Roll moment on a pitched, spinning wafer: a wrong attempt and its repair

A wafer pitched against a rotating pad receives a roll moment from the pressure in the slurry film. The first derivation of this moment, in section 2, is wrong: it puts half the difference of the two spin rates where their mean belongs. At each "Predict", settle on an answer before reading on.

1. Model and conventions

The pad surface is the plane z = 0, with z pointing up. The wafer face is a flat disc of radius R centred above the origin. The axes x and y are fixed in the laboratory, r² = x² + y², and ∇ acts in x and y. The gap is

h = h₀ + a x.   (1)

The slope a is the pitch. The wafer spins at the rate ω_w about its own normal, and the carrier holds this axis still. The face therefore turns in its own plane, and (1) holds at all times. The pad turns at the rate ω_p about a vertical axis through the point (0, L), with L ≥ 0. Both rates count as positive when anticlockwise seen from above. To first order in a, the horizontal velocities of wafer and pad are

U_w = (−ω_w y, ω_w x),
U_p = (V − ω_p y, ω_p x), with V = ω_p L.   (2)

Both fields have zero divergence. The pad passes under the wafer centre along x, so a rotation of the wafer about the x axis is a roll. Write

Ω = (ω_p + ω_w)/2 for the mean rate,
Δ = ω_p − ω_w for the difference.

The premises are these. Wafer and pad are rigid, smooth and impermeable, and they do not touch. The slurry is an incompressible Newtonian liquid of constant viscosity μ that fills the gap and does not slip at the walls. The film is thin, h₀ ≪ R, and inertia and gravity are left out, so lubrication theory applies. The pressure p is measured from ambient and vanishes at r = R. The tilt is small, ε = |a|R/h₀ ≪ 1, and results are kept to first order in a.

The load and the roll moment of the pressure are

F = ∫ p dA,   M = ∫ y p dA,

taken over the disc. A positive M tends to lift the side y > 0.

Two Laplacians are needed. The second follows from y(R² − r²) = R²y − x²y − y³, whose second derivatives in x and y are −2y and −6y:

∇²(R² − r²) = −4,   ∇²[y(R² − r²)] = −8y.   (3)

Two integrals follow in polar coordinates, with y = r sin θ:

∫ (R² − r²) dA = πR⁴/2,
∫ y²(R² − r²) dA = π(R⁶/4 − R⁶/6) = πR⁶/12.   (4)

2. The wrong attempt

One of the five lines below brings in the error, and the later ones inherit it. Try to mark it as you read.

Line A. Work in the frame that turns with the wafer, at the instant when its axes coincide with the laboratory axes. The wafer is at rest, and the pad slides past it with the velocity

U = U_p − U_w = (V − Δ y, Δ x).

Line B. The pitch is held constant, so use the Reynolds equation for a steady gap with one wall at rest:

∇·(h³∇p) = 6μ U·∇h.

Line C. The pressure is of first order in a, so h³ may be replaced by h₀³ on the left. With ∇h = (a, 0),

h₀³ ∇²p = 6μa(V − Δ y).

Line D. By (3), the solution that vanishes on the rim is

p_wrong = (3μa/(2h₀³)) (Δ y/2 − V)(R² − r²).

Line E. The term in V is even in y and has no roll moment. By (4), the other term gives

M_wrong = πμΔaR⁶/(16h₀³).   (wrong)

Predict: what does this attempt say when wafer and pad turn at the same rate?

Answer: Δ is zero, so it says that the roll moment vanishes. If the pad axis also passes through the origin, V is zero too, and it says that the pressure is ambient everywhere. This case can be tested against conservation of volume.

3. The symptom: slurry goes missing

In lubrication theory p does not vary across the film, and the horizontal velocity u obeys μ ∂²u/∂z² = ∇p. With u = U_p at z = 0 and u = U_w at z = h,

u = U_p + (U_w − U_p) z/h + z(z − h)∇p/(2μ).

Integration from 0 to h gives the volume flow per unit width,

q = h(U_w + U_p)/2 − h³∇p/(12μ).   (5)

The difference of the wall velocities sets the shear in the first part of the profile, but their mean sets the amount carried along. Conservation of volume requires

∂h/∂t + ∇·q = 0.   (6)

In the laboratory the gap (1) does not change, so the net flow into any fixed region must be zero.

Take the test case L = 0 and ω_w = ω_p = ω. With the attempt's pressure p = 0, equation (5) gives q = hω(−y, x). This flow runs in circles, and none of it crosses the rim.

Predict: is the net flow into the half disc y > 0 zero?

Answer: it is not. For positive a and ω, slurry enters across the radius x > 0, where the gap is wide, and leaves across the radius x < 0, where it is narrow. The net inflow is

Q = ∫ (h₀ + a x) ω x dx = 2aωR³/3,

with x running from −R to R. An incompressible liquid cannot keep entering a full space of fixed volume. A pressure gradient must drive the surplus away, so p = 0 is impossible.

The same defect appears for general rates and offset. Put p_wrong into (5) and use line C. To first order in a,

∇·q = a(V/2 − Ωy) − a(V − Δ y)/2 = −aω_w y,

because Ω − Δ/2 = ω_w. The integral of y over the half disc y > 0 is 2R³/3, so the attempt leaves that half with the net inflow

Q = 2aω_w R³/3.   (7)

Predict: would a volume balance over the whole wafer have caught the error? Would a test with the wafer spin switched off?

Answer: neither would. The defect −aω_w y is odd in y and cancels over the whole disc, and it vanishes for ω_w = 0. The test needs a spinning wafer and a region on which the defect does not cancel.

4. The faulty line

Predict: equation (7) contains ω_w but not ω_p. Which line treated the wafer's rotation carelessly?

Answer: line B. The change of frame in line A is allowed, and with inertia left out, (5) and (6) hold in the turning frame too. But the gap is steady in the laboratory, and it is not steady in the frame of the wafer. A point marked on the wafer passes through the wide side and the narrow side once in each turn.

Let x′ and y′ be coordinates fixed in the wafer. Then

x = x′ cos(ω_w t) − y′ sin(ω_w t),
y = x′ sin(ω_w t) + y′ cos(ω_w t).

At fixed x′ and y′, the gap (1) changes at the rate

∂h/∂t = a ∂x/∂t = −aω_w y.   (8)

In this frame the wall velocities are 0 and U. Equations (5) and (6) then give the line that should have stood as line B:

∇·(h³∇p) = 6μ U·∇h + 12μ ∂h/∂t.   (9)

The attempt dropped the last term, the squeeze term. Line B describes a different arrangement, a wedge that is fixed in the wafer and turns with it, for which ∂h/∂t is zero in the wafer frame.

Predict: what becomes of Δ when (8) is put into (9)?

Answer: the right side becomes

6μa(V − Δ y) − 12μaω_w y = 6μa[V − (Δ + 2ω_w) y],

and Δ + 2ω_w = ω_p + ω_w, which is twice the mean rate Ω. The squeeze term turns the difference of the rates into their sum.

5. The mended derivation

Stay in the laboratory, where ∂h/∂t = 0 and both walls move. Equations (5) and (6), with the divergence-free velocities (2), give

∇·(h³∇p) = 6μ(U_w + U_p)·∇h = 6μa[V − (ω_p + ω_w) y].

This agrees with the repaired equation in the wafer frame. To first order in a,

h₀³ ∇²p = 6μaV − 12μΩa y.   (10)

Predict: which function in (3) answers each source term, and with what coefficient?

Answer: the constant source calls for R² − r², with its coefficient divided by −4. The source proportional to y calls for y(R² − r²), with its coefficient divided by −8. Hence p = p_slide + p_spin, where

p_slide = −(3μVa/(2h₀³)) (R² − r²),
p_spin = (3μΩa/(2h₀³)) y(R² − r²).   (11)

Both vanish on the rim. Poisson's equation with given boundary values has a unique solution, so (11) is the first-order pressure.

The sign of p_spin can be read from the flow. For positive a and Ω, rotation carries slurry towards −x on the side y > 0. The gap narrows in that direction, and the pressure rises. On the side y < 0 the slurry moves into a widening gap, and the pressure falls.

Predict: which part of (11) carries the load, and which the roll moment?

Answer: p_spin is odd in y and carries no net load. The part p_slide is even in y and has no roll moment. With (4),

F = −3πμVaR⁴/(4h₀³),   (12)

M = (3μΩa/(2h₀³)) (πR⁶/12) = πμΩaR⁶/(8h₀³).   (13)

Equation (13) is the mended result. Both parts of the pressure are even in x, so the pitch moment ∫ x p dA is zero at this order. A slope along x thus produces a moment about the x axis: pitch drives roll. To keep the gap in the form (1), the carrier has to balance this moment with −M.

For V > 0 the load is positive when a < 0, that is, when the gap narrows in the direction in which the pad slides. For nonzero V and a, the load acts on the y axis at

y_c = M/F = −(Ω/V) R²/6.   (14)

This centre of pressure does not depend on the viscosity, the gap or the pitch.

6. The size of the error

The term in V in line D equals p_slide, so the attempt gets the load (12) right. Its moment is (13) with Δ/2 in place of Ω. For nonzero M,

M_wrong/M = (ω_p − ω_w)/(ω_p + ω_w),   (15)

and the missing moment is

M − M_wrong = πμω_w aR⁶/(8h₀³).   (16)

Take a lithium niobate wafer of diameter 100 mm on a laboratory polisher. The wafer is rigid in this model, so no property of lithium niobate enters. The following parameters are assumed, and the results are those of the model:

Slurry viscosity: μ = 0.002 Pa s
Gap at the centre: h₀ = 30 µm
Distance between the axes: L = 100 mm
Pad rotation: 1.0 rev/s
Wafer rotation: 0.8 rev/s, in the same sense
Tilt: ε = 0.1, with the gap narrowing towards +x

These give a = −6.0 × 10⁻⁵, ω_p = 6.28 rad/s, ω_w = 5.03 rad/s and V = 0.628 m/s. By (11), the total pressure is (3μ|a|/(2h₀³))(V − Ωy)(R² − r²). Here ΩR = 0.283 m/s is less than V, so the pressure lies above ambient throughout the interior of the film.

Predict: use (15) to find what fraction of the roll moment the attempt retains.

Answer: the fraction is 0.111, so it misses 88.9 % of the moment. The two calculations compare as follows.

Rate in the spin pressure: mended 5.65 rad/s, wrong 0.628 rad/s
Load: 41.1 N in both
Roll moment: mended −0.154 N m, wrong −0.0171 N m
Centre of pressure y_c: mended −3.75 mm, wrong −0.417 mm

The mended moment is 9.0 times the wrong one. It is negative, so it tends to lift the side y < 0, the side farther from the pad axis. By (16), a carrier set to balance M_wrong would be left with an unbalanced moment of magnitude 0.137 N m.

By (7), the attempt also has slurry leaving the half disc y > 0 at a net rate of 25.1 mm³/s. That half holds πR²h₀/2 = 118 mm³, so it would lose its whole content every 4.69 s while remaining full.

7. Two last predictions

Predict: keep the other parameters and raise the wafer rotation, first to match the pad and then to an assumed 1.2 rev/s. What happens to the two moments?

Answer: at matched rates the attempt gives zero, whereas (13) gives −0.171 N m. At the higher rate the attempt gives 0.0171 N m, whereas (13) gives −0.188 N m. Once the wafer turns faster than the pad, the attempt predicts a roll in the wrong direction.

Predict: at what wafer rate does the roll moment of a pitched wafer vanish?

Answer: by (13) it vanishes at Ω = 0, which means ω_w = −ω_p. Wafer and pad then turn at equal rates in opposite senses. The rotational flows that they drag along cancel in (5), and the pressure reduces to p_slide, which has no roll moment.

The two moments cross only at ω_w = 0 when plotted against the wafer rotation, so a test with the spin switched off cannot tell them apart. With the pad held at 1.0 rev/s and the other parameters as in section 6, the lines have equal and opposite slopes: M passes through zero at ω_w = −ω_p, and M_wrong at ω_w = ω_p. Outside these two rates, where the wafer turns faster than the pad in either sense, the attempt gives the roll the wrong sign.

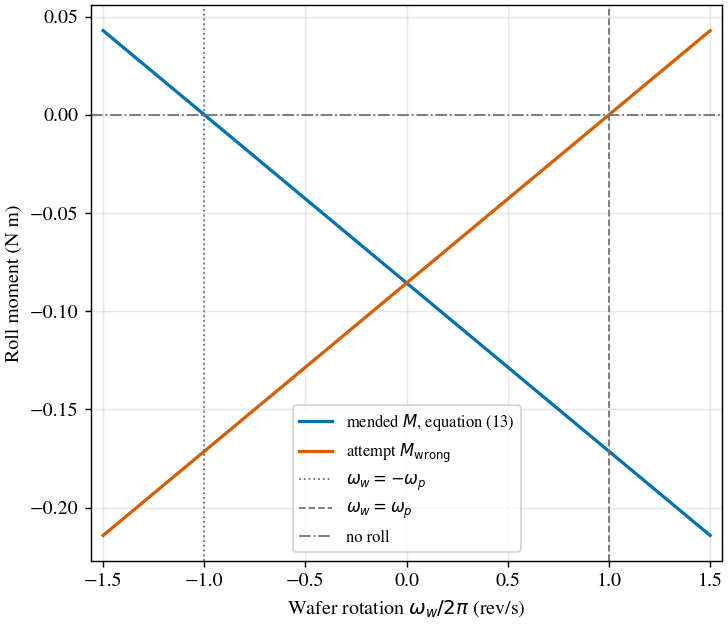

